Dear colleague,

Your silicon Schottky up-converter takes a signal at $f_s$ = 100 MHz to $f_u=f_s+f_{LO}$ = 2 GHz, with the local oscillator (LO) at $f_{LO}$ = 1.90 GHz. If its junction acts as a resistor whose current never falls as the voltage rises, and the circuit around it is linear, time-invariant and passive apart from the signal, LO and bias sources, then no LO power will make it deliver more power at $f_u$ than it absorbs at $f_s$. I derive this twice: first by differentiating with respect to the phase of the signal, then from a convexity inequality in real time. After that I put numbers to both derivations for a model diode and set out what each route assumes.

## Conventions and the claim

The current $i$ flows into the terminal at which the junction voltage $v$ is counted positive, so $vi$ is the power absorbed. I write $j$ for the imaginary unit and $r=f_s/f_{LO}$. There are three premises.

1. **The resistor.** At each instant $i=F(v)$, where $F$ is continuous and nondecreasing on an interval containing all the voltages reached.
2. **The steady state.** The voltage is bounded and consists of spectral lines at $f_{mn}=mf_s+nf_{LO}$, with integers $m$ and $n$.
3. **The network.** Everything else is linear, time-invariant and passive, apart from independent sources at $f_s$, at dc, and at $f_{LO}$ and its harmonics.

When $r$ is irrational, different pairs $(m,n)$ give different $f_{mn}$, and we can write

$$v(t)=\sum_{m,n}v_{mn}e^{j2\pi f_{mn}t},\qquad i(t)=\sum_{m,n}i_{mn}e^{j2\pi f_{mn}t}.$$

Both waveforms are real, so $v_{-m,-n}=v_{mn}^*$ and likewise for the current. The pairs $(m,n)$ and $(-m,-n)$ together form one line of frequency $|f_{mn}|$ and peak voltage $2|v_{mn}|$. The mean power absorbed at that line is

$$P_{mn}=2\,\mathrm{Re}\,(v_{mn}i_{mn}^*).\tag{1}$$

The bias and the LO harmonics have $m=0$. I count each remaining line once by taking $m\ge1$ and $n$ of either sign. The signal is $(1,0)$, your output is $(1,1)$, and the lower sideband at 1.80 GHz is $(1,-1)$. The claim is the Page–Pantell inequality,

$$\sum_{m\ge1}\sum_n m^2P_{mn}\ge0.\tag{2}$$

To pass from (2) to a statement about gain, use premise 3. At a frequency with no source the network is either an open circuit, which takes no power, or an impedance $Z$ with $\mathrm{Re}\,Z\ge0$. In the second case $v_{mn}=-Zi_{mn}$, and (1) gives $P_{mn}=-2|i_{mn}|^2\,\mathrm{Re}\,Z$. The power that the junction delivers at such a line, $D_{mn}=-P_{mn}$, is therefore nonnegative. Writing $P_s=P_{10}$ for the absorbed signal power, we turn (2) into

$$P_s\ge\sum_{(m,n)\ne(1,0)}m^2D_{mn},\qquad m\ge1.\tag{3}$$

No term on the right is negative, so each is bounded by the left side. For the output power $D_u=D_{11}$, and for any other product of order $m$ in the signal,

$$D_u\le P_s,\qquad D_{mn}\le P_s/m^2.\tag{4}$$

The LO and bias powers have weight zero and do not appear. Because the network is passive, your load receives at most $D_u$, and the junction absorbs at most the available power of the signal generator. The transducer gain, which is load power divided by available power, is thus at most one as well.

## First derivation: differentiating with respect to the signal phase

For this route I take $r$ irrational and $F$ continuously differentiable. Introduce the two phases $x=2\pi f_st$ and $y=2\pi f_{LO}t$, and treat them as independent variables. The voltage is then the value, along a straight line in the $(x,y)$ plane, of a function

$$V(x,y)=\sum_{m,n}v_{mn}e^{j(mx+ny)}$$

of period $2\pi$ in each variable. I assume that $V$ is continuously differentiable too. Since the resistor has no memory, the current is the value along the same line of

$$J(x,y)=F\big(V(x,y)\big).$$

Let angle brackets denote the average over both phases,

$$\langle X\rangle=\frac1{4\pi^2}\int_0^{2\pi}\!\!\int_0^{2\pi}X(x,y)\,dx\,dy.$$

Weyl's equidistribution theorem says that, for irrational $r$, the long-time average of a continuous periodic function along the line equals its average over both phases. Applied to $Je^{-j(mx+ny)}$, it shows that the double Fourier coefficients of $J$ are the line amplitudes $i_{mn}$ that enter (1). We may therefore calculate with $V$ and $J$ in place of $v(t)$ and $i(t)$.

Now differentiate with respect to $x$ at fixed $y$. An integration by parts, whose boundary terms cancel by periodicity, gives

$$\big\langle(\partial_xV)\,e^{-j(mx+ny)}\big\rangle=jm\,v_{mn},\qquad\big\langle(\partial_xJ)\,e^{-j(mx+ny)}\big\rangle=jm\,i_{mn}.$$

This step removes the bias and every LO harmonic, whatever their size, because they do not depend on $x$. Both derivatives are continuous and hence square-integrable, so Parseval's theorem applies to their product:

$$\langle\partial_xV\,\partial_xJ\rangle=\sum_{m,n}(jm\,v_{mn})(jm\,i_{mn})^*=\sum_{m,n}m^2v_{mn}i_{mn}^*.$$

Here $m$ takes both signs, and the sum converges absolutely by the Cauchy–Schwarz inequality. The terms $(m,n)$ and $(-m,-n)$ are complex conjugates, and by (1) they add up to $m^2P_{mn}$.

The same average can be evaluated without any Fourier series. The chain rule gives $\partial_xJ=F'(V)\,\partial_xV$. Equating the two evaluations, we obtain

$$\sum_{m\ge1}\sum_nm^2P_{mn}=\big\langle F'(V)\,(\partial_xV)^2\big\rangle.\tag{5}$$

A nondecreasing $F$ has $F'\ge0$. The right side is then the average of a nonnegative function, which proves (2) and with it (3) and (4).

Equation (5) also tells you by how much the weighted output falls short of the input: its right side is the difference between the two sides of (3). If $F'$ is strictly positive, that difference can vanish only when $\partial_xV$ is zero everywhere, because the integrand is continuous and nonnegative. That would mean that no signal voltage is present. For a junction of strictly positive slope with a signal on it, $D_u$ is therefore strictly less than $P_s$.

## Second derivation: convexity and a time delay

This route stays in real time and uses no derivative of $F$. The ratio $r$ may be rational or irrational. List the distinct positive frequencies in the voltage as $\nu_k$, put $\omega_k=2\pi\nu_k$, and write

$$v(t)=v_0+\sum_k\big(v_ke^{j\omega_kt}+v_k^*e^{-j\omega_kt}\big).$$

I assume that $\sum_k|v_k|$ is finite. The series then converges uniformly and $v(t)$ is almost periodic in Bohr's sense. So are continuous functions of $v(t)$ and of its delayed copies, and by Bohr's mean-value theorem their long-time averages exist. I mark these averages with an overbar. The current amplitudes are $i_k=\overline{i(t)e^{-j\omega_kt}}$, and the dc current is $i_0=\overline{i(t)}$.

**The convexity inequality.** Define the co-content $U(v)$ as an integral of $F$ with respect to voltage. For any two voltages $v$ and $w$ in the interval of premise 1, consider

$$\Delta(v,w)=U(w)-U(v)-F(v)(w-v)=\int_v^w\big[F(p)-F(v)\big]\,dp.\tag{6}$$

If $w>v$, the integrand is nonnegative. If $w<v$, the integrand is nonpositive and the integration runs backwards. In both cases $\Delta\ge0$, which says that $U$ lies above each of its tangents.

Take for $v$ the junction voltage $v(t)$, and for $w$ the same voltage at another time, $v(t+\tau)$. Then average over $t$. The integrals of $U(v(t+\tau))$ and $U(v(t))$ over a long interval differ by at most $2|\tau|\max|U|$, so the two averages are equal and cancel. What remains is

$$\overline\Delta=R(0)-R(\tau)\ge0,\qquad R(\tau)=\overline{i(t)\,v(t+\tau)}.\tag{7}$$

The correlation between the current and the shifted voltage thus takes its greatest value at zero shift.

**The spectral form.** Define the real and reactive powers at each line by $P_k+jQ_k=2v_ki_k^*$, in agreement with (1). Uniform convergence lets us insert the voltage series into $R$ and average term by term:

$$R(\tau)=v_0i_0+\sum_k2\,\mathrm{Re}\,\big(v_ki_k^*e^{j\omega_k\tau}\big)=v_0i_0+\sum_k\big(P_k\cos\omega_k\tau-Q_k\sin\omega_k\tau\big).$$

Since $|i_k|\le\max|i|$, the sums of $|P_k|$ and $|Q_k|$ are finite. Equation (7) becomes

$$\overline\Delta=\sum_k\big[P_k(1-\cos\omega_k\tau)+Q_k\sin\omega_k\tau\big]\ge0.\tag{8}$$

This holds for $\tau$ and for $-\tau$. Adding the two inequalities cancels the reactive powers, and $1-\cos\omega_k\tau=2\sin^2(\pi\nu_k\tau)$ leaves

$$\sum_kP_k\sin^2(\pi\nu_k\tau)\ge0\quad\text{for every }\tau.\tag{9}$$

**The absence of gain.** Choose the shift to be one LO period, $\tau=1/f_{LO}$. A line at $|mf_s+nf_{LO}|$ then has the weight

$$\sin^2(\pi mr+\pi n)=\sin^2(\pi mr).$$

Every LO harmonic has weight zero, while the signal and the output have the same weight, $\sin^2\pi r$. By premise 3, all lines of nonzero weight other than the signal have $D_k=-P_k\ge0$. Hence

$$P_s\sin^2\pi r\ge D_u\sin^2\pi r+\sum_{\text{other lines}}D_k\sin^2\frac{\pi\nu_k}{f_{LO}}.\tag{10}$$

Provided that $r$ is not an integer, we can drop the last sum and divide by $\sin^2\pi r$. The result is $D_u\le P_s$, obtained here without passing through (2).

**The weights $m^2$.** To recover (2), let $r$ be irrational, so that each line has a single label $(m,n)$. Choose $\tau=N/f_{LO}$ with $N$ an integer. Then (9) says that

$$W(\theta)=\sum_{m\ge1}\sum_nP_{mn}\sin^2\frac{m\theta}2$$

is nonnegative at every $\theta=2\pi Nr$. By Kronecker's theorem these angles, taken modulo $2\pi$, are dense on the circle. The function $W$ has period $2\pi$, and it is continuous because its series converges uniformly. It follows that $W(\theta)\ge0$ for all $\theta$.

Divide by $(\theta/2)^2$ and let $\theta$ tend to zero. Each factor $\sin^2(m\theta/2)/(\theta/2)^2$ is at most $m^2$ and tends to $m^2$. If $\sum m^2|P_{mn}|$ is finite, dominated convergence allows the limit to be taken inside the sum, and

$$\sum_{m\ge1}\sum_nm^2P_{mn}=\lim_{\theta\to0}\frac{4W(\theta)}{\theta^2}\ge0,$$

which is (2).

Under premise 3 the finiteness need not be assumed separately. For any finite set of lines other than the signal, $W\ge0$ gives $\sum D_{mn}\sin^2(m\theta/2)\le P_s\sin^2(\theta/2)$. The limit of this finite sum is $\sum m^2D_{mn}\le P_s$. All partial sums of the nonnegative series are thus bounded by $P_s$, so the series converges and obeys (3).

## Both derivations on a model diode

I represent your junction by the model law

$$F(v)=i_{\rm sat}\big(e^{v/V_e}-1\big),\qquad V_e=n_dk_BT/q,$$

where $k_B$ is Boltzmann's constant and $q$ the elementary charge. The saturation current $i_{\rm sat}$ = 100 nA and the ideality factor $n_d$ = 1.1 are assumed, and the numbers below belong to this model. At $T$ = 300 K, $V_e$ = 28.4 mV. I also assume zero bias and ideal filters that short the junction at every frequency other than $f_s$, $f_{LO}$ and $f_u$. Take

$$V(x,y)=V_L\cos y+A\cos x-B\cos(x+y).\tag{11}$$

This voltage is even under the joint reversal of $x$ and $y$, so the current is a sum of cosines. The reactive powers vanish, and the load at $f_u$ is a conductance whose value fixes $B$.

**Small signal.** To first order in $A$ and $B$, the signal sees the pumped conductance

$$g(y)=F'(V_L\cos y)=g_0+2g_1\cos y+\dots,\qquad g_n=\frac{i_{\rm sat}}{V_e}I_n(b).$$

Here $b=V_L/V_e$, and the modified Bessel functions $I_n$ enter through $e^{b\cos y}=\sum_nI_n(b)e^{jny}$. The absorbed LO power is $P_{LO}=V_Li_{\rm sat}I_1(b)$. Multiplying $g(y)$ by $A\cos x-B\cos(x+y)$ gives the peak currents $g_0A-g_1B$ at $f_s$ and $g_1A-g_0B$ at $f_u$. Therefore

$$P_s=\tfrac12A(g_0A-g_1B),\qquad D_u=\tfrac12B(g_1A-g_0B).$$

With $\rho=g_1/g_0$ and $z=B/A$, the efficiency and the load conductance are

$$\eta=\frac{D_u}{P_s}=\frac{z(\rho-z)}{1-\rho z},\qquad G_L=g_0\Big(\frac\rho z-1\Big).\tag{12}$$

Passive loads correspond to $0\le z\le\rho$, and $\eta$ vanishes at both ends of this range. Setting $d\eta/dz=0$ gives $\rho z^2-2z+\rho=0$. The root within the range is $z=(1-\sigma)/\rho$, where $\sigma=\sqrt{1-\rho^2}$. At this root $\rho-z=z(1-\rho z)$, so that $\eta=z^2$ and

$$\eta_{\max}=\frac{1-\sigma}{1+\sigma},\qquad G_L=g_0\sigma.\tag{13}$$

For the model diode $\rho=I_1(b)/I_0(b)$, which gives these values.

| $V_L$ (V) | $P_{LO}$ (µW) | Best load $1/G_L$ (Ω) | $\eta_{\max}$ |
|---|---|---|---|
| 0.1 | 0.0630 | 7.04 × 10⁴ | 0.299 |
| 0.2 | 3.22 | 4330 | 0.452 |
| 0.3 | 135 | 194 | 0.529 |
| 0.4 | 5320 | 7.73 | 0.579 |

The LO power rises by a factor of 8.4 × 10⁴ down the table, and the efficiency stays below one. Indeed, $\rho$ is the mean of $\cos y$ with the positive weight $e^{b\cos y}$, so $\rho<1$ at every drive. As $b$ grows without limit, the weight concentrates at $y=0$, and both $\rho$ and $\eta_{\max}$ tend to one. The bound $D_u\le P_s$ therefore cannot be replaced by a smaller fixed fraction of $P_s$.

The drive $b$ runs along the logarithmic axis of the figure, which shows $\rho$ and the small-signal efficiency (13) of the unbiased model diode, with the best load chosen at each drive. The points are the rows of the table, for $V_e$ = 28.4 mV, and the curves continue the model far beyond them to show the limit. Both rise toward one from below, but the efficiency does so much more slowly: at the last point $\rho$ is already 0.964, while $\eta_{\max}$ is only 0.579.

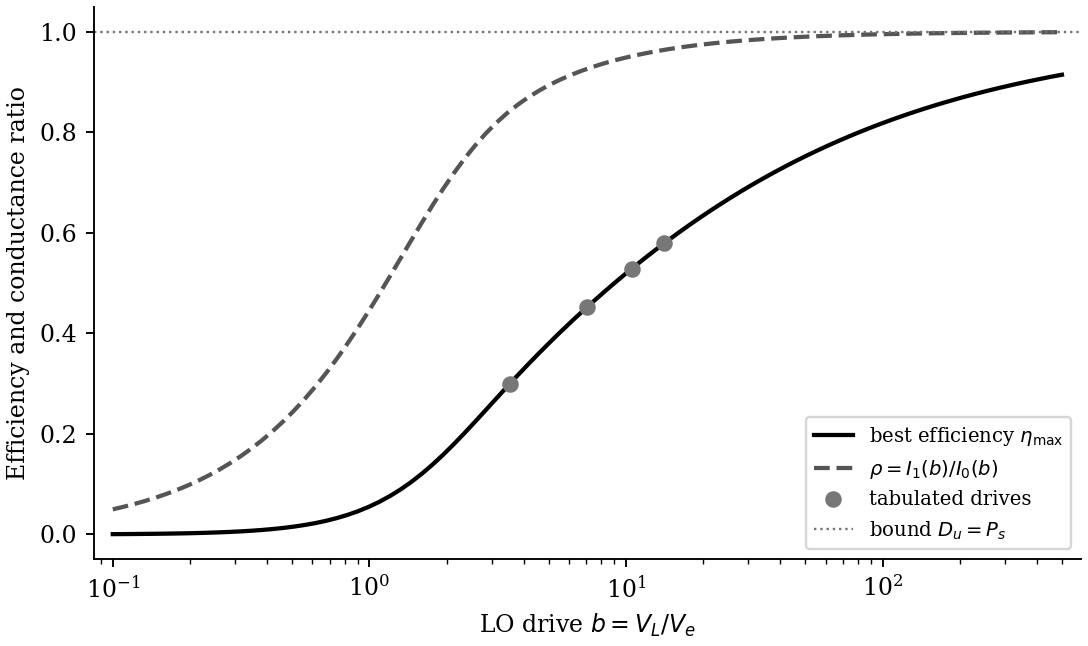

**Large signal, first route.** Keep (11) without linearising, and put $a=A/V_e$ and $c=B/V_e$. Multiplying the Bessel series of the three exponential factors gives, for $(m,n)\ne(0,0)$,

$$i_{mn}=i_{\rm sat}\sum_{l=-\infty}^{\infty}(-1)^lI_{m-l}(a)\,I_{n-l}(b)\,I_l(c).$$

By (1), $P_s=Ai_{10}$ and $D_u=Bi_{11}$. For $V_L$ = 0.3 V, $A$ = 50 mV and $B$ = 30 mV, these are $P_s$ = 9.76 µW and $D_u$ = 4.75 µW, with a load resistance $B/2i_{11}$ = 94.7 Ω. The shorted lines carry no power, so the left side of (5) is $P_s-D_u$ = 5.01 µW.

For the right side, note that at fixed $y$ the $x$-dependent part of (11) is a sinusoid of amplitude $V_es$, where $s^2=a^2+c^2-2ac\cos y$. The average of $e^{s\cos\xi}\sin^2\xi$ over a period of $\xi$ is $I_1(s)/s$. Hence

$$\big\langle F'(V)(\partial_xV)^2\big\rangle=\frac{i_{\rm sat}V_e}{\pi}\int_0^\pi e^{b\cos y}\,s\,I_1(s)\,dy.$$

Numerical integration gives 5.01 µW, in agreement with the Bessel sums.

**Large signal, second route.** Your frequencies have $r=1/19$, so the same three tones form a waveform of period $1/f_s$. Averaging over that period gives $P_s$ = 9.76 µW and $D_u$ = 4.75 µW. With a shift of one LO period, the sum in (8) reduces to $2(P_s-D_u)\sin^2\pi r$ = 0.272 µW. Averaging the convexity gap (6) directly along the waveform gives 0.272 µW, as (8) requires.

## What each route assumes

**Both routes** use premises 1 and 2 for the inequality, and premise 3 to turn it into a limit on gain. Neither restricts the LO amplitude, takes the signal to be small, or uses the exponential law. Both take the steady state as given, so they constrain any such state without proving that it exists or is stable. A constant series resistance and a constant junction capacitance are linear and passive. You may count them as part of the network, with $v$ the voltage across the nonlinear element itself.

**The first route** needs a continuously differentiable characteristic and a continuously differentiable $V(x,y)$, for the chain rule and Parseval's theorem. It also needs an irrational $r$, to identify each Fourier coefficient with a separate line. In return it gives the equality (5), which measures the shortfall and makes the inequality strict for a junction of positive slope.

The condition on $r$ matters to you. With $r=1/19$, the labels $(1,1)$ and $(20,0)$ both denote your output frequency, so the power measured there has no single weight $m^2$. As I have given it, the first route applies when your two generators are detuned to an irrational ratio.

**The second route** needs a continuous nondecreasing characteristic and absolutely summable voltage amplitudes. It admits a characteristic with corners, such as a piecewise linear diode. Its weights in (9) depend on the physical frequency of a line and not on its label. The conclusion $D_u\le P_s$ therefore holds for every noninteger $r$, including your frequencies when the generators are locked with any relative phase. For integer $r$ the signal coincides with an LO harmonic, all the weights in (10) vanish, and that inequality gives no bound.

Irrationality enters the second route at its last step, where small angles $\theta$ produce the weights $m^2$. For locked generators you should use (10) to bound the higher products. For the line at $2f_s+f_{LO}$ = 2.10 GHz it limits the delivered power, as a fraction of $P_s$, to

$$\frac{\sin^2\pi r}{\sin^22\pi r}=\frac1{4\cos^2\pi r}.$$

This is 0.257 at your ratio, compared with the $1/4$ that (4) gives for an irrational one.

**Premises 1 and 3** can each be tied to a definite change in the result. Suppose first that a further generator drives the lower sideband, contrary to premise 3. Then $P_{1,-1}$ may be positive, and (2) gives $D_u\le P_s+P_{1,-1}$, so that both inputs must be counted.

Suppose next that the characteristic is not monotonic, and take $F(v)=Gv+\kappa v^2$ with positive $G$ and $\kappa$. The pumped conductance is $G+2\kappa V_L\cos y$, so $g_0=G$ and $\rho=\kappa V_L/G$. The slope is negative during part of the LO cycle once $\rho>1/2$. Equation (12) was obtained without using the sign of the slope and still applies. With the load $G_L=g_0$ it gives $z=\rho/2$ and

$$\eta=\frac{\rho^2}{4-2\rho^2}.$$

At $\rho^2=3/2$ the absorbed signal power is positive and $\eta=3/2$. The steady-state equations thus have a solution with gain when monotonicity is dropped.

Suppose finally that the element stores charge, so that its current is no longer a function of the instantaneous voltage. Take a pure capacitor whose pumped incremental capacitance is $C_0+2C_1\cos y$, with the same filters and a conductance as load. In terms of the complex amplitudes at the signal and output lines, the small-signal currents are

$$i_s=j\omega_s(C_0v_s+C_1v_u),\qquad i_u=j\omega_u(C_1v_s+C_0v_u),$$

where $\omega_s=2\pi f_s$ and $\omega_u=2\pi f_u$. Equation (1) gives $P_s=2\omega_sC_1\,\mathrm{Im}(v_sv_u^*)$ and $D_u=2\omega_uC_1\,\mathrm{Im}(v_sv_u^*)$. Their ratio is $D_u/P_s=f_u/f_s$, which is 20 for your converter. A voltage-dependent junction capacitance therefore lies outside both proofs. If you measure more power leaving at $f_u$ than the junction absorbs at $f_s$, in a steady state of the kind assumed here, then either the junction is not a memoryless monotonic resistor or the network does not satisfy premise 3.